# Bohr energy-loss straggling

## Statement

A point charge $ze$ of mass $M$ and speed $v$ crosses a layer of thickness $x$ with $N$ atoms per unit volume, each carrying $Z$ electrons of mass $m$. The straggling $\Omega^2$ is the variance of the energy $\Delta$ lost to these electrons. Formulas are in Gaussian units (for SI, replace $e^2$ by $e^2/4\pi\varepsilon_0$), with $\beta=v/c$ and $\gamma=(1-\beta^2)^{-1/2}$.

The premises are:

1. The electrons are free and initially at rest.
2. Collisions are independent: their numbers in disjoint intervals of the energy transfer $T$ are independent Poisson variables.
3. The projectile is heavy, $\gamma m/M\to0$, and follows a straight path at constant speed.

With $d\sigma$ the cross section per electron,

$$\Omega^2=NZx\int T^2\,d\sigma. \tag{1}$$

For nonrelativistic Coulomb scattering this gives Bohr's value, which is independent of velocity:

$$\Omega_B^2=4\pi z^2e^4NZx. \tag{2}$$

At relativistic speed, in the first Born approximation,

$$\Omega^2=\Omega_B^2\,\gamma^2\left(1-\frac{\beta^2}{2}\right). \tag{3}$$

A model with a single loss level, $\epsilon=mv^2$, reproduces both the variance (2) and the third cumulant of the nonrelativistic loss distribution.

## Proof

**Counting collisions.** Exclude transfers below a cutoff $T_0>0$, so that the total cross section is finite, and divide the spectrum into narrow bins. Bin $i$ has transfer $T_i$ and a Poisson count $k_i$ with mean $\mu_i=NZx\,d\sigma_i$. Its generating function is

$$\sum_{k=0}^\infty e^{-\mu_i}\frac{\mu_i^k}{k!}\,e^{\lambda kT_i}=\exp\left[\mu_i\left(e^{\lambda T_i}-1\right)\right].$$

The loss is $\Delta=\sum_i k_iT_i$. By independence the generating functions multiply, so

$$\ln\langle e^{\lambda\Delta}\rangle=NZx\int\left(e^{\lambda T}-1\right)d\sigma.$$

The $j$th derivative at $\lambda=0$ is the cumulant

$$\kappa_j=NZx\int T^j\,d\sigma. \tag{4}$$

The case $j=2$ is (1).

**The spectrum.** In the projectile's rest frame an electron arrives with momentum $\gamma mv$ and is deflected elastically through an angle $\theta$. Put $s=\sin^2(\theta/2)$. Transforming its final energy to the laboratory gives

$$T=\gamma^2mc^2(1-\beta^2\cos\theta)-mc^2=T_ms,\qquad T_m=2\gamma^2mv^2.$$

The solid-angle element is $4\pi\,ds$, and Mott's first Born cross section reads

$$d\sigma=\left(\frac{ze^2}{2\gamma mv^2}\right)^2\frac{1-\beta^2s}{s^2}\,4\pi\,ds.$$

Substituting $s=T/T_m$ yields

$$d\sigma=K\left(1-\beta^2\frac{T}{T_m}\right)\frac{dT}{T^2},\qquad K=\frac{2\pi z^2e^4}{mv^2}. \tag{5}$$

For $\beta\to0$ this becomes Rutherford's spectrum $K\,dT/T^2$, extending to $T_m=2mv^2$.

**The variance.** Inserting (5) in (1) and letting $T_0\to0$ gives

$$\Omega^2=NZxK\int_0^{T_m}\left(1-\beta^2\frac{T}{T_m}\right)dT=NZxKT_m\left(1-\frac{\beta^2}{2}\right).$$

Since $KT_m=4\pi z^2e^4\gamma^2$, this is (3), and its nonrelativistic limit is (2).

For Rutherford's spectrum the mean loss, $\kappa_1=NZxK\ln(T_m/T_0)$, depends logarithmically on the cutoff. The higher cumulants have the finite limits

$$\kappa_j=\frac{\Omega_B^2\,T_m^{\,j-2}}{j-1},\qquad j\ge2. \tag{6}$$

## The one-level model

Take the nonrelativistic case and let every collision transfer the same energy $\epsilon$, with cross section $\sigma_1$ per electron. The loss then lies on a ladder $\Delta=k\epsilon$, with probabilities

$$P_k=e^{-\mu}\frac{\mu^k}{k!},\qquad \mu=NZx\,\sigma_1.$$

By (4) its cumulants are $\tilde\kappa_j=\mu\epsilon^j$.

Fix the two parameters by matching the second and third moments of Rutherford's spectrum:

$$\sigma_1\epsilon^2=KT_m,\qquad \sigma_1\epsilon^3=\tfrac12KT_m^2.$$

The solution is

$$\epsilon=\frac{T_m}{2}=mv^2,\qquad \sigma_1=\frac{4\pi z^2e^4}{(mv^2)^2}.$$

The level sits at the midpoint of the spectrum because the weight $T^2d\sigma=K\,dT$ is uniform. The variance is

$$\mu\epsilon^2=4\pi z^2e^4NZx=\Omega_B^2$$

at every thickness and nonrelativistic speed. The velocity cancels because the mean number of collisions falls as $v^{-4}$ while the squared step grows as $v^4$.

Comparison with the general cumulants (6) gives

$$\frac{\tilde\kappa_j}{\kappa_j}=\frac{j-1}{2^{\,j-2}},\qquad j\ge2.$$

This ratio is 1 for $j=2$ and $j=3$, as constructed, and $3/4$ for $j=4$. The model's mean, $\mu\epsilon=2NZxK$, has the number 2 in place of the logarithm in $\kappa_1$.

Both distributions have skewness $\kappa_3/\Omega_B^3=\mu^{-1/2}$. The excess kurtosis, the fourth cumulant divided by $\Omega_B^4$, is $1/\mu$ in the model and $4/(3\mu)$ for Rutherford's spectrum. In both, the standardized cumulant of order $j\ge3$ is proportional to $\mu^{1-j/2}$, so both approach a Gaussian of variance $\Omega_B^2$ as $\mu\to\infty$.

## Protons in a model gold contact layer

Protons ($z=1$) cross a layer of thickness 200 nm. All $Z$ = 79 electrons per atom are treated as free and at rest, and the atomic density is assumed to be 6 × 10²² cm⁻³. The numbers below are those of this model layer.

The areal electron density is $NZx$ = 9.48 × 10¹⁹ cm⁻², and (2) gives $\Omega_B$ = 4.97 keV. With $v^2=2E/M$ at kinetic energy $E$:

| Quantity | $E$ = 1 MeV | $E$ = 4 MeV |
|---|---|---|
| Largest transfer $T_m$ (keV) | 2.18 | 8.71 |
| Loss level $\epsilon$ (keV) | 1.09 | 4.36 |
| Cross section $\sigma_1$ (cm²) | 2.20 × 10⁻¹⁹ | 1.37 × 10⁻²⁰ |
| Mean count $\mu$ | 20.8 | 1.30 |
| Width $\epsilon\sqrt{\mu}$ (keV) | 4.97 | 4.97 |
| Skewness, both spectra | 0.219 | 0.877 |
| Excess kurtosis, one level | 0.0480 | 0.768 |
| Excess kurtosis, Rutherford | 0.0640 | 1.02 |

Quadrupling the energy leaves the width unchanged and multiplies the skewness by four.

The width stays at $\Omega_B$ while the skewness rises as $E$ and the excess kurtosis as $E^2$, as the nonrelativistic curves for the same 200 nm layer show. The one-level model shares the width and skewness of Rutherford's spectrum, and its excess kurtosis is $3/4$ of the Rutherford value at every energy. Its skewness and excess kurtosis both reach 1 at $E$ = 4.56 MeV, where $\mu=1$ and the loss distribution is far from Gaussian.

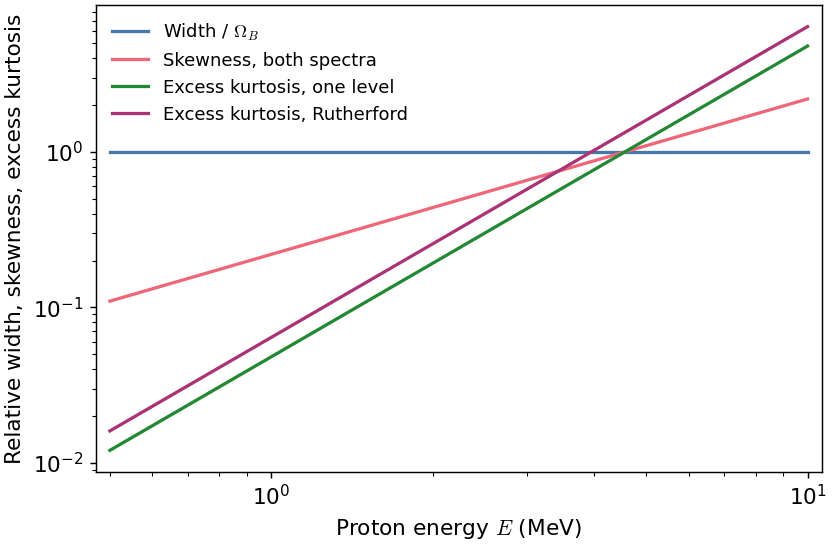

The relativistic factor in (3) equals $(1+\gamma^2)/2$, with $\gamma=1+E/Mc^2$. It multiplies the variance by 1.00107 at 1 MeV and by 1.00427 at 4 MeV.